# Bending of a growing dislocation beneath a facet

A dislocation that ends on a growing facet is lengthened by each layer that the facet adds. The direction of the new length follows from four premises.

1. The crystal is a linear, isotropic elastic solid with shear modulus $\mu$ and Poisson ratio $0<\nu<1/2$. No applied stress, misfit stress or other dislocation acts on the line.
2. Each element of the line has the energy per length of a straight dislocation of the same direction, counted between an inner radius $r_0$ and an outer radius $R$. Both radii are fixed and independent of direction. No core energy is counted, and no interaction with a surface or between elements.
3. The facet is plane and advances parallel to itself. The Burgers vector $\mathbf b$ is constant along the line, and the part of the line already buried stays where it is.
4. The new length takes the path of least energy to the new position of the facet. Its end may lie anywhere on the facet, and the path is not confined to a crystallographic plane.

The unit vector $\mathbf n$ is the outward normal of the facet. The unit vector $\mathbf l$ runs along the line towards the facet, and $\hat{\mathbf b}=\mathbf b/b$, where $b=|\mathbf b|$. The angle from $\hat{\mathbf b}$ to the line is $\beta$, and the angle from $\hat{\mathbf b}$ to the normal is $\gamma$. Angles in formulas are in radians.

## Problem 1. The energy of a straight line

Find the energy per unit length of a straight dislocation as a function of $\beta$.

**Solution.** Put the line along the axis $x_3$, and choose $x_1$ so that $\mathbf b$ lies in the plane $x_2=0$. The Burgers vector has a screw component $b_s=b\cos\beta$ along $x_3$ and an edge component $b_e=b\sin\beta$ along $x_1$. On the half-plane $x_2=0$, $x_1>0$, the Volterra stress fields of an infinite isotropic solid give the shear stresses

$$\sigma_{23}=\frac{\mu b_s}{2\pi x_1},\qquad \sigma_{12}=\frac{\mu b_e}{2\pi(1-\nu)x_1}.$$

The screw field has no component $\sigma_{12}$, and the edge field has no component $\sigma_{23}$.

We take the line energy to be the work needed to slide the two faces of this half-plane past each other by $\mathbf b$, counted from $r_0$ to $R$. The stress grows in proportion to the slip, so the work is half the product of final traction and final slip.

> **Predict.** Will the energy contain a term in $b_sb_e$?

It will not, because neither component exerts a traction along the slip of the other. The work per unit length of line is

$$E=\frac12\int_{r_0}^{R}\left(\sigma_{23}b_s+\sigma_{12}b_e\right)dx_1=\frac{\mu b^2}{4\pi}\left(\cos^2\beta+\frac{\sin^2\beta}{1-\nu}\right)\ln\frac{R}{r_0}.$$

Taking out the factor $1/(1-\nu)$ and using $(1-\nu)\cos^2\beta+\sin^2\beta=1-\nu\cos^2\beta$ gives

$$E=E_0K(\beta),\qquad K(\beta)=1-\nu\cos^2\beta,\qquad E_0=\frac{\mu b^2}{4\pi(1-\nu)}\ln\frac{R}{r_0}. \tag{1}$$

The factor $K$ rises from $1-\nu$ for a screw line, $\beta=0$, to $1$ for an edge line, $\beta=\pi/2$. The energy does not change when $\mathbf b$ is reversed. From here on we therefore choose the sign of $\hat{\mathbf b}$ so that $\hat{\mathbf b}\cdot\mathbf n\ge0$, which means $0\le\gamma\le\pi/2$.

## Problem 2. The cost of one layer

The facet advances by $h$ along its normal. Find the energy added by a straight segment of direction $\mathbf l$, and decide whether a curved path can cost less than the best straight one.

**Solution.** A segment that reaches the new facet has $\mathbf l\cdot\mathbf n>0$, and its length is $h/(\mathbf l\cdot\mathbf n)$. The energy added is

$$\Delta U=E_0h\,w(\mathbf l),\qquad w(\mathbf l)=\frac{K(\beta)}{\mathbf l\cdot\mathbf n}. \tag{2}$$

We call $w$ the cost: it is the energy per unit advance of the facet, in units of $E_0$. Its numerator is least for a line along the Burgers vector, and its denominator is greatest for a line along the normal.

The cost is continuous on the hemisphere $\mathbf l\cdot\mathbf n>0$. It diverges at the rim, because $K\ge1-\nu>0$ while the denominator tends to zero. Hence it takes a least value $w_{\min}$ inside the hemisphere.

> **Predict.** Can a zigzag, made of screw pieces of low energy joined by short pieces along the normal, cost less than $w_{\min}$?

It cannot. By the definition of $w_{\min}$, each direction with $\mathbf l\cdot\mathbf n>0$ obeys

$$K\ge w_{\min}\,\mathbf l\cdot\mathbf n .$$

Directions with $\mathbf l\cdot\mathbf n\le0$ obey the same inequality, since $K$ is positive. By premise 2 the energy of a path is the integral of $E_0K$ over its arc length $\ell$. For any path across the layer,

$$E_0\int K\,d\ell\ \ge\ E_0w_{\min}\int\mathbf l\cdot\mathbf n\,d\ell=E_0w_{\min}h .$$

The best straight segment reaches this bound, so the task is to minimise $w$ over directions. The factors $E_0$ and $h$ do not enter $w$. The best direction is thus independent of $\mu$, $b$, $R/r_0$ and the thickness of the layer, and the line stays straight as long as it ends on the same facet.

## Problem 3. From two angles to one

A direction in space needs two angles. Show that the best direction lies in the plane of $\hat{\mathbf b}$ and $\mathbf n$, and write the cost as a function of one angle.

**Solution.** Take $\hat{\mathbf b}$ as the polar axis. The line has polar angle $\beta$ and an azimuth $\varphi$, measured from the half-plane that contains $\mathbf n$. In these coordinates

$$\mathbf l=(\sin\beta\cos\varphi,\ \sin\beta\sin\varphi,\ \cos\beta),\qquad \mathbf n=(\sin\gamma,\ 0,\ \cos\gamma),$$

and so

$$\mathbf l\cdot\mathbf n=\cos\beta\cos\gamma+\sin\beta\sin\gamma\cos\varphi .$$

> **Predict.** Swing the line around $\hat{\mathbf b}$ at fixed $\beta$. Which part of the cost changes, and where is the cost least?

The numerator $K(\beta)$ stays fixed and the denominator changes. Since $\sin\beta\sin\gamma\ge0$, the denominator is greatest at $\varphi=0$, where it equals $\cos(\gamma-\beta)$. The line, the Burgers vector and the normal are then coplanar. For $\gamma=0$ the azimuth drops out, and any plane through $\hat{\mathbf b}$ serves.

Within this plane we count $\beta$ as a signed angle, positive from $\hat{\mathbf b}$ towards $\mathbf n$. The cost becomes

$$w(\beta)=\frac{1-\nu\cos^2\beta}{\cos(\gamma-\beta)},\qquad \gamma-\frac\pi2<\beta<\gamma+\frac\pi2 . \tag{3}$$

We also define the deviation $\delta=\gamma-\beta$. It is the angle between line and normal, counted positive when the line leans from the normal towards $\hat{\mathbf b}$.

## Problem 4. The condition for the direction

Find the equation that the best angle $\beta$ satisfies.

**Solution.** The line along the normal, $\delta=0$, is the shortest one across the layer and has the cost $K(\gamma)$.

> **Predict.** Tilt this line by a small angle $\delta$ towards $\hat{\mathbf b}$. It becomes longer, and its energy per length falls. Which effect wins for $0<\gamma<\pi/2$?

The length grows by the factor $1/\cos\delta=1+\delta^2/2+\dots$, a change of second order. The energy per length changes in first order, because its derivative

$$K'(\beta)=2\nu\sin\beta\cos\beta=\nu\sin2\beta$$

is not zero at $\beta=\gamma$. Together they give

$$w=K(\gamma)-\nu\,\delta\sin2\gamma+O(\delta^2).$$

A small tilt towards the Burgers vector therefore lowers the cost, and the line leaves the normal.

To find where the gain ends, differentiate (3). The derivative of $\cos(\gamma-\beta)$ with respect to $\beta$ is $+\sin(\gamma-\beta)$, so

$$\frac{dw}{d\beta}=\frac{K'\cos(\gamma-\beta)-K\sin(\gamma-\beta)}{\cos^2(\gamma-\beta)}=w\left[\frac{K'}{K}-\tan(\gamma-\beta)\right].$$

The minimum lies inside the interval and $w$ is positive, so the bracket vanishes there:

$$\boxed{\ \frac{\nu\sin2\beta}{1-\nu\cos^2\beta}=\tan(\gamma-\beta)\ } \tag{4}$$

For a further small tilt towards $\hat{\mathbf b}$, the left side is the fractional fall of the energy per length, per unit angle. The right side is the fractional rise of the length, per unit angle. At the best direction the two are equal.

## Problem 5. One solution, and where it lies

Show that (4) has a single solution in the interval of (3). Locate it relative to $\hat{\mathbf b}$ and $\mathbf n$, and treat the end cases $\gamma=0$ and $\gamma=\pi/2$.

**Solution.** Since $\gamma-\beta$ lies between $-\pi/2$ and $\pi/2$, we may take the arctangent of (4) and solve for $\gamma$:

$$\gamma=G(\beta),\qquad G(\beta)=\beta+\arctan\frac{K'}{K}.$$

> **Predict.** Which property of $G$ would guarantee that one facet orientation gives one line direction?

It is enough that $G$ increases strictly. Its derivative is

$$G'=1+\frac{KK''-K'^2}{K^2+K'^2}=\frac{K\,(K+K'')}{K^2+K'^2}.$$

With $K''=2\nu\cos2\beta=4\nu\cos^2\beta-2\nu$, the factor that decides the sign is

$$K+K''=1-2\nu+3\nu\cos^2\beta\ \ge\ 1-2\nu>0 .$$

Thus $G$ increases strictly for $\nu<1/2$, and (4) has at most one solution. Problem 2 showed that a minimum exists, so there is one solution and it is that minimum.

The derivative $K'$ vanishes at $\beta=0$ and at $\beta=\pi/2$. Hence $G(0)=0$ and $G(\pi/2)=\pi/2$. For $0<\gamma<\pi/2$ the solution therefore lies between $0$ and $\pi/2$. There $K'>0$, so (4) makes $\delta$ positive, and

$$0<\beta<\gamma .$$

The line lies between the Burgers vector and the facet normal. For $\gamma=0$ the solution is $\beta=0$, a screw line along the normal.

> **Predict.** For $\gamma=\pi/2$ the line along the normal is an edge line, with the greatest energy per length. Does it tilt away?

It stays along the normal, because $G(\pi/2)=\pi/2$. An expansion about $\delta=0$ shows the reason:

$$w=\frac{1-\nu\sin^2\delta}{\cos\delta}=1+\left(\frac12-\nu\right)\delta^2+O(\delta^4).$$

Here both effects are of second order, and for $\nu<1/2$ the added length outweighs the lower energy per length.

## Problem 6. Solving the condition and bounding the deviation

For $0<\gamma<\pi/2$, turn (4) into a polynomial equation. Then find the largest deviation that any orientation of the Burgers vector can produce.

**Solution.** Put $t=\tan\beta$, so that $\sin2\beta=2t/(1+t^2)$ and $\cos^2\beta=1/(1+t^2)$. Equation (4) becomes

$$\tan\delta=\frac{2\nu t}{1-\nu+t^2}. \tag{5}$$

The addition theorem for $\gamma=\beta+\delta$ gives

$$\tan\gamma=\frac{t+\tan\delta}{1-t\tan\delta}=\frac{t\,(1+\nu+t^2)}{1-\nu+(1-2\nu)t^2}.$$

Writing $T=\tan\gamma$ and clearing the denominator, we obtain the cubic

$$t^3-(1-2\nu)\,T\,t^2+(1+\nu)\,t-(1-\nu)\,T=0. \tag{6}$$

Each positive root corresponds to a solution of $G(\beta)=\gamma$ between $0$ and $\pi/2$. By Problem 5 the cubic therefore has one positive root.

> **Predict.** The deviation vanishes at $\beta=0$ and at $\beta=\pi/2$, so it has a maximum between them. Does the maximum lie below, at or above $\beta=\pi/4$?

It lies below. The denominator of (5) can be written as

$$1-\nu+t^2=2t\sqrt{1-\nu}+\left(t-\sqrt{1-\nu}\right)^2 .$$

It is at least $2t\sqrt{1-\nu}$, with equality at $t=\sqrt{1-\nu}$, which is less than $1$. Substitution in (5) gives the largest deviation:

$$\tan\delta_{\max}=\frac{\nu}{\sqrt{1-\nu}}. \tag{7}$$

Whatever its Burgers vector, the line lies within a cone of half-angle $\delta_{\max}$ about the facet normal. As $\nu\to0$ the cone closes and the line follows the normal.

## Problem 7. The line in a trench

A crystal grows selectively in a long trench: it grows on its own surface and not on the walls. The axis $z$ points upwards, $y$ runs along the trench, and the walls stand at $x=\pm L/2$. The growth front is a roof of two mirror-image facets that meet in a ridge at $x=0$ and advance at equal rates. The facet at $x>0$ has the normal $\mathbf n=(\sin\theta,\,0,\,\cos\theta)$. A line that reaches a wall ends there.

Write $\mathbf l$ as a vector. Find a condition on $\theta$ that sends the lines of all Burgers vectors to the walls, and the height at which they arrive.

**Solution.** For $\gamma>0$ the coplanarity of Problem 3 makes $\mathbf l$ a linear combination of $\mathbf n$ and $\hat{\mathbf b}$. The coefficients are fixed by $\mathbf l\cdot\hat{\mathbf b}=\cos\beta$ and $\mathbf l\cdot\mathbf n=\cos\delta$, which give

$$\mathbf l=\frac{\sin\beta\;\mathbf n+\sin\delta\;\hat{\mathbf b}}{\sin\gamma}. \tag{8}$$

To verify the first product, use $\sin\delta=\sin\gamma\cos\beta-\cos\gamma\sin\beta$. To verify the second, use $\sin\beta=\sin\gamma\cos\delta-\cos\gamma\sin\delta$.

Define the drift $s$ as the distance that the line moves along $x$ per unit rise. From (8),

$$s=\frac{l_x}{l_z}=\frac{\sin\beta\sin\theta+\sin\delta\;\hat b_x}{\sin\beta\cos\theta+\sin\delta\;\hat b_z}. \tag{9}$$

> **Predict.** The Burgers vector can pull the line back towards the ridge. How steep must the facet be to overcome this pull for all Burgers vectors?

A tilt $\theta>\delta_{\max}$ suffices. Let the projection of $\mathbf l$ on the $xz$ plane have length $\rho\le1$ and make the angle $\psi$ with $z$, so that $s=\tan\psi$. Then

$$\cos\delta=\mathbf l\cdot\mathbf n=\rho\cos(\psi-\theta)\le\cos(\psi-\theta),$$

and hence $|\psi-\theta|\le\delta\le\delta_{\max}$. For $\delta_{\max}<\theta<\pi/2-\delta_{\max}$ it follows that

$$0<\tan(\theta-\delta_{\max})\le s\le\tan(\theta+\delta_{\max}). \tag{10}$$

The ridge stays at $x=0$, while the end of a line that starts at $x_0>0$ moves away from it. The line thus remains under the same facet and runs straight to the wall.

Measure heights from the position of the ridge at the moment when the roof is complete. The end of the line is then at $z=-x_0\tan\theta$, and it meets the wall at

$$z=\frac{L/2-x_0}{s}-x_0\tan\theta .$$

This height is greatest for a line that starts next to the ridge, $x_0\to0$. Lines of drift $s$ therefore end below the height

$$H=\frac{L}{2s}. \tag{11}$$

The half of the trench at $x<0$ is the mirror image.

## Problem 8. Germanium under a (113) facet: the angles

Model germanium as an isotropic solid whose stiffness is the average of the cubic stiffness over all orientations (the Voigt average). Use the compiled values $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa, listed by Råsander (2015) with no temperature stated, and assume that they apply during growth. Take the Burgers vectors to be the lattice translations $\tfrac a2\langle110\rangle$ of the diamond structure, where $a$ is the cubic lattice constant. Find $\nu$, $\delta_{\max}$, and the angle $\beta$ for each Burgers vector under a (113) facet.

**Solution.** The sums $C_{iijj}$ and $C_{ijij}$ of the stiffness tensor, taken over repeated indices, do not change under rotation. The average over orientations therefore preserves them. Equating their values for an isotropic solid with Lamé constants $\lambda$ and $\mu$ to those of the cubic crystal gives

$$9\lambda+6\mu=3C_{11}+6C_{12},\qquad 3\lambda+12\mu=3C_{11}+6C_{44}.$$

The solution, and the Poisson ratio that goes with it, are

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \lambda=\frac{C_{11}+4C_{12}-2C_{44}}{5},\qquad \nu=\frac{\lambda}{2(\lambda+\mu)} .$$

The values are $\mu$ = 56.4 GPa, $\lambda$ = 37.4 GPa and $\nu$ = 0.199, within the range of premise 1. Equation (7) gives $\delta_{\max}$ = 12.6°. These values, and all angles and heights below, belong to the isotropic model.

Choose $x$ along $[110]$, $y$ along $[\bar110]$ and $z$ along $[001]$. The normal of the (113) facet is then

$$\mathbf n=\frac{(\sqrt2,\ 0,\ 3)}{\sqrt{11}},$$

so that $\tan\theta=\sqrt2/3$ and $\theta$ = 25.2°.

> **Predict.** Apart from sign there are six $\langle110\rangle$ directions. How many different values of $\gamma$ do they give?

They give three. For a direction $[uvw]$ of this family, $\cos\gamma=(u+v+3w)/\sqrt{22}$, and with our choice of sign the numerator is $4$, $2$ or $0$. Directions that are mirror images in the plane $y=0$ have the same $\gamma$ and the same drift, so we group the six into four classes.

| Class | Direction of $\mathbf b$ | $\hat{\mathbf b}$ in $(x,y,z)$ | $\cos\gamma$ |
|---|---|---|---|
| A | $[011]$, $[101]$ | $(\tfrac12,\ \pm\tfrac12,\ \tfrac1{\sqrt2})$ | $4/\sqrt{22}$ |
| B | $[110]$ | $(1,\ 0,\ 0)$ | $2/\sqrt{22}$ |
| C | $[\bar101]$, $[0\bar11]$ | $(-\tfrac12,\ \pm\tfrac12,\ \tfrac1{\sqrt2})$ | $2/\sqrt{22}$ |
| D | $[\bar110]$ | $(0,\ 1,\ 0)$ | $0$ |

Class D has $\gamma=\pi/2$. By Problem 5 it grows as an edge line along the normal, with cost $1$. For the other classes the positive root of (6) gives $\beta$, and (3) gives the cost.

| Class | $\gamma$ | $\tan\beta$ | $\beta$ | $\delta$ | Least cost | Cost along $\mathbf n$ |
|---|---|---|---|---|---|---|
| A | 31.5° | 0.404 | 22.0° | 9.5° | 0.840 | 0.855 |
| B, C | 64.8° | 1.332 | 53.1° | 11.7° | 0.948 | 0.964 |

In both rows the deviation is below $\delta_{\max}$, and the least cost is below the cost along the normal.

The deviation $\delta$ that follows from (4) is plotted against $\gamma$ for $\nu$ = 0.199, with points, from left to right, for class A, classes B and C together, and class D. It vanishes when the Burgers vector lies along the normal or in the facet, and it reaches $\delta_{\max}$ = 12.6° at $\gamma$ = 54.4°. Class A lies on the rising side of this maximum, and classes B and C lie a little beyond it.

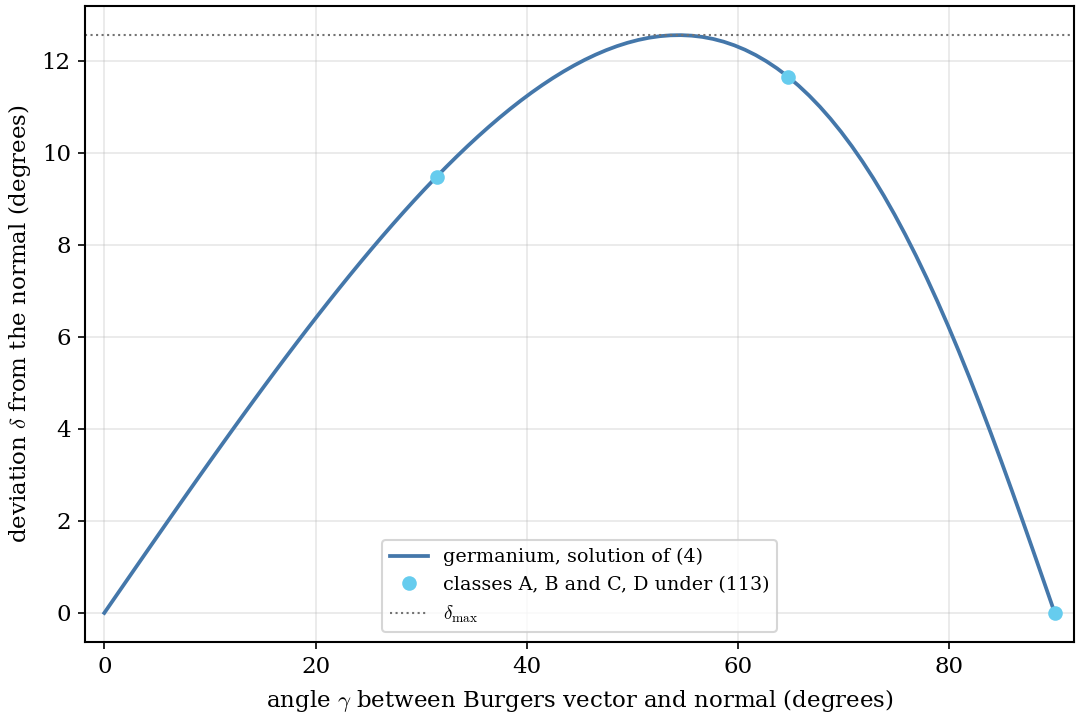

## Problem 9. Germanium under a (113) facet: the bend and the height

The germanium of Problem 8 grows selectively in a trench along $[\bar110]$ of width $L$ = 200 nm. Its front is at first the plane (001). The facets (113) and $(\bar1\bar13)$ then replace this plane and form the roof of Problem 7. Find the angle through which each class of line bends when its end passes from (001) to (113). Find also the height above which none of these lines remains.

**Solution.** Under (001) the normal is the $z$ axis. Classes B and D have $\gamma=\pi/2$ there, so they run vertically and do not approach a wall. Classes A and C have $\gamma=\pi/4$. Equation (6) with $T=1$ gives $\beta$ = 33.0°, so these lines lean by 12.0° from the vertical towards their Burgers vectors. By (9) with $\theta=0$, the drift is 0.150 for class A and the negative of this for class C.

Call the direction under (001) $\mathbf l_0$. The buried part of the line keeps this direction by premise 3, while the part grown under (113) takes the direction $\mathbf l$ that belongs to the new normal. The line thus has a bend of angle $\kappa$, with

$$\cos\kappa=\mathbf l_0\cdot\mathbf l ,$$

where both vectors follow from (8).

The (113) facet satisfies $\delta_{\max}<\theta<\pi/2-\delta_{\max}$. By (10), every drift under it lies between 0.225 and 0.776, and all four classes move towards the wall.

> **Predict.** Classes B and C have the same $\gamma$, $\beta$ and $\delta$. Do they reach the wall at the same height? Which of the four classes rises highest?

Their heights differ, because the same deviation is taken in different directions. Class B leans from the normal towards $+x$, which adds to the tilt of the facet. Class C has $\hat b_x<0$ and leans back towards the ridge, so it rises highest. Equations (8), (9) and (11) give the following values.

| Class | $l_x$ | $l_y$ | $l_z$ | Bend $\kappa$ | Drift $s$ | $H$ (nm) |
|---|---|---|---|---|---|---|
| A | 0.464 | ±0.158 | 0.872 | 19.3° | 0.532 | 188 |
| B | 0.600 | 0 | 0.800 | 36.9° | 0.751 | 133 |
| C | 0.265 | ±0.112 | 0.958 | 23.9° | 0.277 | 361 |
| D | 0.426 | 0 | 0.905 | 25.2° | 0.471 | 212 |

Class D follows the normal and bends through the angle $\theta$ between the two facets. Class B stays in the $xz$ plane and bends through $\theta+\delta$. Classes A and C bend through less than $\theta$. For class C the bend reverses the drift: the line moves towards the centre of the trench under (001) and towards the wall under (113).

The mirror $x\to-x$ maps the set of $\langle110\rangle$ directions onto itself, so the same four heights hold under $(\bar1\bar13)$. Class C has the smallest drift and sets the height for the whole trench. In this model, the lines that end on either facet when the roof is complete have all met a wall below $H$ = 361 nm, measured from the position of the ridge at that moment. This height is 1.80 times the width of the trench, and 1.70 times the height for a line that follows the facet normal.